# Electric field gradient of valence p and d electrons: the Townes–Dailey rule

**Conventions.** The nucleus sits at the origin, and $V$ is the electrostatic potential of all other charges. The field gradient $V_{ab}$ is the traceless part of $\partial_a\partial_b V$ at the origin, with Cartesian indices $a,b$. Gradients are given in atomic units: the electron has charge $-1$, and the unit of gradient is $E_h/(ea_0^2)$ = 9.72 × 10²¹ V/m².

**Premises.**

- **A.** The electrons are nonrelativistic. The electron density $\rho$ of the atom is a sum of subshell densities, with no cross terms between subshells.
- **B.** Each orbital of a subshell is a radial function $R(r)$ times a combination of spherical harmonics of one $l$. The subshell has a single normalised $R$, which goes as $r^l$ at the origin. It is frozen: neither occupations nor neighbours change it.

## Problem 1. The gradient of a charge distribution

*Find $V_{ab}$ for a point charge $q$ at $\mathbf r$, then for the density $\rho$.*

**Solution.** The potential at $\mathbf s$ is $q/|\mathbf s-\mathbf r|$. Differentiate twice with respect to $\mathbf s$ and set $\mathbf s=0$. With $\mathbf n=\mathbf r/r$,

$$V_{ab}=q\,\frac{3n_an_b-\delta_{ab}}{r^3},\qquad V_{zz}=q\,\frac{3\cos^2\theta-1}{r^3}.\tag{1}$$

Charge density at the origin adds a term proportional to $\delta_{ab}$, which drops out of the traceless part. Superposition with $q=-1$ gives

$$V_{ab}=-\int\rho(\mathbf r)\,\frac{3n_an_b-\delta_{ab}}{r^3}\,d^3r,\tag{2}$$

with the angles integrated first. By premise A the subshells contribute additively.

## Problem 2. One electron in $p_z$ or $d_{z^2}$

*Evaluate $V_{zz}$ for each orbital.*

**Solution.** By premise B the integral (2) factorises:

$$V_{zz}=-\langle r^{-3}\rangle\,\langle3\cos^2\theta-1\rangle,\qquad\langle r^{-3}\rangle=\int_0^\infty\frac{R^2}{r}\,dr .$$

The radial integrand goes as $r^{2l-1}$ at the origin, so the integral converges for $l\ge1$.

Put $u=\cos\theta$. The angular densities are $3u^2/4\pi$ for $p_z$ and $5(3u^2-1)^2/16\pi$ for $d_{z^2}$. The azimuth supplies a factor $2\pi$, and the angular averages are

$$p_z:\quad\frac32\int_{-1}^1u^2(3u^2-1)\,du=\frac32\left(\frac65-\frac23\right)=\frac45,$$

$$d_{z^2}:\quad\frac58\int_{-1}^1(3u^2-1)^3\,du=\frac58\cdot\frac{32}{35}=\frac47 .$$

Hence

$$V_{zz}(p_z)=-\frac45\langle r^{-3}\rangle_p,\qquad V_{zz}(d_{z^2})=-\frac47\langle r^{-3}\rangle_d .\tag{3}$$

## Problem 3. Any orbital, and closed shells

*Find the angular factor for $Y_{lm}$. Show that a closed subshell gives zero, and write $V_{zz}$ for a partly filled d subshell.*

**Solution.** Use the recurrence

$$\cos\theta\,Y_{lm}=A_{l+1}Y_{l+1,m}+A_lY_{l-1,m},\qquad A_l^2=\frac{l^2-m^2}{4l^2-1}.$$

Orthonormality gives $\langle\cos^2\theta\rangle=A_{l+1}^2+A_l^2$, so

$$\langle3\cos^2\theta-1\rangle_{lm}=\frac{2\,[\,l(l+1)-3{m}^2\,]}{(2l-1)(2l+3)}.\tag{4}$$

The operator does not depend on the azimuth $\varphi$. The real orbitals with $\cos m\varphi$ and $\sin m\varphi$ therefore share the value (4), and cross terms between different real orbitals of the subshell vanish.

| Orbital | $V_{zz}/\langle r^{-3}\rangle$ per electron |
|---|---|
| $p_z$ | $-4/5$ |
| $p_x$, $p_y$ | $+2/5$ |
| $d_{z^2}$ | $-4/7$ |
| $d_{xz}$, $d_{yz}$ | $-2/7$ |
| $d_{xy}$, $d_{x^2-y^2}$ | $+4/7$ |

For an s electron the angular factor is zero at every $r$, so it contributes nothing.

Since $\sum_{m=-l}^{l}m^2=l(l+1)(2l+1)/3$, the factors (4) sum to zero over a subshell. The density of a closed subshell is spherical (Unsöld's theorem), so this holds for every choice of $z$ axis. **A closed subshell gives $V_{ab}=0$.**

For d occupations $N$ the table gives

$$V_{zz}=-\frac47\langle r^{-3}\rangle_d\left[N_{z^2}+\frac{N_{xz}+N_{yz}}2-N_{xy}-N_{x^2-y^2}\right].$$

## Problem 4. The full tensor of a p subshell

*Let $P_{kl}$ be the real part of the spin-summed density matrix in the basis $p_x,p_y,p_z$. Find $V_{ab}$ and its principal values.*

**Solution.** The orbitals are real, so the imaginary, antisymmetric part of the density matrix cancels from the density:

$$\rho=\frac{3}{4\pi}R^2\sum_{kl}P_{kl}\,n_kn_l .$$

The averages over the unit sphere are

$$\overline{n_kn_l}=\frac{\delta_{kl}}3,\qquad\overline{n_an_bn_kn_l}=\frac{\delta_{ab}\delta_{kl}+\delta_{ak}\delta_{bl}+\delta_{al}\delta_{bk}}{15}.$$

Isotropy fixes their form, and contraction with $\mathbf n\cdot\mathbf n=1$ fixes the denominators. Insert them in (2):

$$V_{ab}=-\langle r^{-3}\rangle_p\left[\frac35\left(\delta_{ab}\operatorname{tr}P+2P_{ab}\right)-\delta_{ab}\operatorname{tr}P\right]=-\frac65\langle r^{-3}\rangle_p\left[P_{ab}-\frac{\delta_{ab}}3\operatorname{tr}P\right].\tag{5}$$

The principal axes of the gradient are thus those of $P$. In these axes $P$ has the diagonal elements $N_x,N_y,N_z$, each between 0 and 2 by the Pauli principle. Equation (5) becomes the **Townes–Dailey rule**

$$\boxed{V_{zz}=-\frac45\langle r^{-3}\rangle_p\left[N_z-\frac{N_x+N_y}2\right]}\tag{6}$$

with $V_{xx}$ and $V_{yy}$ given by cyclic permutation. The substitution $N_k\to2-N_k$ reverses the tensor: a hole gives the opposite gradient to an electron.

## Problem 5. The asymmetry

*Label the principal axes so that $|V_{zz}|\ge|V_{yy}|\ge|V_{xx}|$, and define $\eta=(V_{xx}-V_{yy})/V_{zz}$ for $V_{zz}\ne0$. Express $\eta$ through the occupations. Evaluate it for $N_x$ = 1.9, $N_y$ = 2, $N_z$ = 1.2.*

**Solution.** Zero trace gives

$$V_{xx}=-\tfrac12(1-\eta)V_{zz},\qquad V_{yy}=-\tfrac12(1+\eta)V_{zz},$$

so the ordering implies $0\le\eta\le1$. From (5),

$$V_{xx}-V_{yy}=-\frac65\langle r^{-3}\rangle_p\,(N_x-N_y).$$

Divide by (6). The radial factor cancels:

$$\boxed{\eta=\frac32\,\frac{|N_x-N_y|}{\left|N_z-\frac12(N_x+N_y)\right|}}\tag{7}$$

By (5), the ordering makes $z$ the axis whose occupation lies farthest from the mean of the three.

In the example, $V_{xx}$, $V_{yy}$ and $V_{zz}$ are −0.24, −0.36 and 0.60 in units of $\langle r^{-3}\rangle_p$. The axes are correctly ordered, and $\eta$ = 0.20.

## Problem 6. A polar $\sigma$ bond

*A diatomic molecule MX of length $d$ lies along $z$, with the nucleus of X at the origin. X has closed inner and valence s subshells and $N_x=N_y=2$. M is a closed core of charge $+1$ with one s orbital $\phi$. Two electrons occupy*

$$\psi=c\,\phi+\sqrt{1-c^2}\;p_z ,$$

*with $c$ real. Set the product $\phi\,p_z$ to zero everywhere, and treat all charge on M as a point charge. Find the gradient at X.*

**Solution.** The density of the pair is $2c^2\phi^2+2(1-c^2)p_z^2$. Define $w=2c^2$. Then $N_z=2-w$, so $w$ is the hole in $p_z$, and M carries the net charge $1-w$. Equal sharing of the pair is $w=1$; the ionic limit M⁺X⁻ is $w=0$.

The closed subshells give zero. The bracket in (6) equals $-w$, and M contributes through (1) with $\theta=0$:

$$V_{zz}=\frac45\langle r^{-3}\rangle_p\,w+\frac{2(1-w)}{d^3}.\tag{8}$$

Both terms are axial about the bond, so $\eta=0$.

## Problem 7. From gradient to spectrum

*A nucleus of spin $I$ and spectroscopic quadrupole moment $Q$ has the quadrupole energy*

$$H_Q=\frac{eQ}{2I(2I-1)}\sum_{ab}V_{ab}I_aI_b ,$$

*with $V_{ab}$ in SI units, $e>0$ and angular momenta in units of $\hbar$. Define the coupling constant $\chi=eQV_{zz}/h$, with $z$ along the bond. For $I=3/2$ in a rigid linear rotor, find the shifts of the levels $J=0$ and $J=1$ to first order in $H_Q$.*

**Solution.** Let $\mathbf n$ now be the direction of the bond. In laboratory axes the axial tensor is $V_{ab}=\frac12V_{zz}(3n_an_b-\delta_{ab})$, where $V_{zz}$ keeps its meaning as the value along the bond.

The rotor states are $Y_{JM}$, so (4) applies with $l=J$ and $m=M$. The level $J=0$ is unshifted. For $J=1$ the average of $\frac12(3\cos^2\theta-1)$ is $(2-3{M}^2)/5$. This fixes the constant in the Wigner–Eckart theorem, and within $J=1$

$$\tfrac12(3n_an_b-\delta_{ab})\to-\tfrac15\left[\tfrac32(J_aJ_b+J_bJ_a)-2\delta_{ab}\right].$$

Put $\kappa=\mathbf I\cdot\mathbf J$. The commutation rules give $\sum_{ab}(J_aJ_b+J_bJ_a)I_aI_b=2\kappa^2+\kappa$. With $I(I+1)=15/4$,

$$H_Q=-\frac{h\chi}{30}\left[3\kappa^2+\frac32\kappa-\frac{15}2\right].$$

For the total angular momentum $F=\frac12,\frac32,\frac52$, the eigenvalue $\kappa=\frac12[F(F+1)-I(I+1)-J(J+1)]$ is $-\frac52,-1,\frac32$. The shifts are

$$\frac{E_{1/2}}h=-\frac\chi4,\qquad\frac{E_{3/2}}h=\frac\chi5,\qquad\frac{E_{5/2}}h=-\frac\chi{20}.\tag{9}$$

They span $9|\chi|/20$.

## Problem 8. ³⁵Cl in gaseous NaCl

*Model the molecule by Problems 6 and 7, with M = Na and X = Cl. The following are assumed parameters of the model, and the results are the model's:*

- *for the ³⁵Cl nucleus, $I$ = 1.5 and $Q$ = −8.0 × 10⁻³⁰ m²;*
- *for the 3p subshell, $\langle r^{-3}\rangle_p$ = 7 $a_0^{-3}$;*
- *for the bond, $d$ = 2.4 Å.*

*(a) Find the coupling constant of one full $3p_z$ hole. (b) Find $\chi$ and the $J=1$ shifts in the ionic limit. (c) At what $w$ are the two terms of (8) equal? What $w$ corresponds to a made-up reading $\chi$ = −5 MHz?*

**Solution.**

(a) For $(N_x,N_y,N_z)=(2,2,1)$, equation (6) gives $V_{zz}=+\frac45\langle r^{-3}\rangle_p$ = 5.60 atomic units. With $Q<0$ the coupling is negative:

$\chi_{\rm hole}$ = −105 MHz.

(b) In the ionic limit chlorine is Cl⁻ with closed subshells, so $N_x=N_y=N_z=2$. **The Townes–Dailey gradient vanishes**, whatever the value of $\langle r^{-3}\rangle_p$.

There remains the charge of Na⁺ at $d$ = 4.54 $a_0$. It gives $V_{zz}=2/d^3$ = 0.0214 atomic units, with $\eta=0$, and

$\chi_{\rm ion}$ = −0.403 MHz.

This is 0.38 % of $\chi_{\rm hole}$. Equation (9) gives the shifts of $J=1$:

| $F$ | $E_F/h$ in MHz |
|---|---|
| $1/2$ | 0.101 |
| $3/2$ | −0.0806 |
| $5/2$ | 0.0201 |

The level $J=0$ has $F=3/2$, so the dipole rule $\Delta F=0,\pm1$ allows all three transitions. The line $J=1\leftarrow0$ becomes a triplet of total width 0.181 MHz.

(c) Multiply (8) by $eQ/h$:

$$\chi=w\,\chi_{\rm hole}+(1-w)\,\chi_{\rm ion}.$$

The two terms are equal at $w=\chi_{\rm ion}/(\chi_{\rm hole}+\chi_{\rm ion})$ = 0.0038. A hole of one hundredth of an electron thus already outweighs the sodium ion.

Solving for the hole gives

$$w=\frac{\chi-\chi_{\rm ion}}{\chi_{\rm hole}-\chi_{\rm ion}}.$$

With the frozen orbitals of premise B, the made-up reading corresponds to $w$ = 0.044. The $3p_z$ occupation is then $N_z$ = 1.956 and the sodium charge is 0.956 $e$, against a full orbital and the charge $e$ in the ionic limit.

The coupling levels off at the sodium value of 0.403 MHz for very small holes and grows almost in proportion to $w$ well beyond $w$ = 0.0038, where the two terms of (8) cross. The plot shows $|\chi|$ and the magnitudes of both terms against $w$ on logarithmic axes, with $Q$, $\langle r^{-3}\rangle_p$ = 7 $a_0^{-3}$ and $d$ = 2.4 Å held fixed. The made-up reading lies in the range where the Townes–Dailey term dominates.

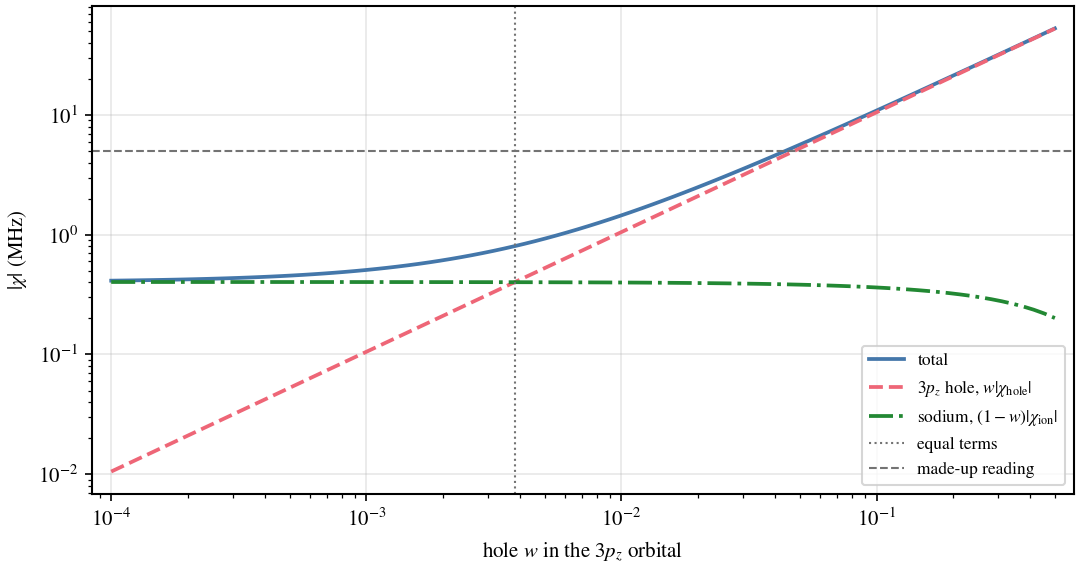

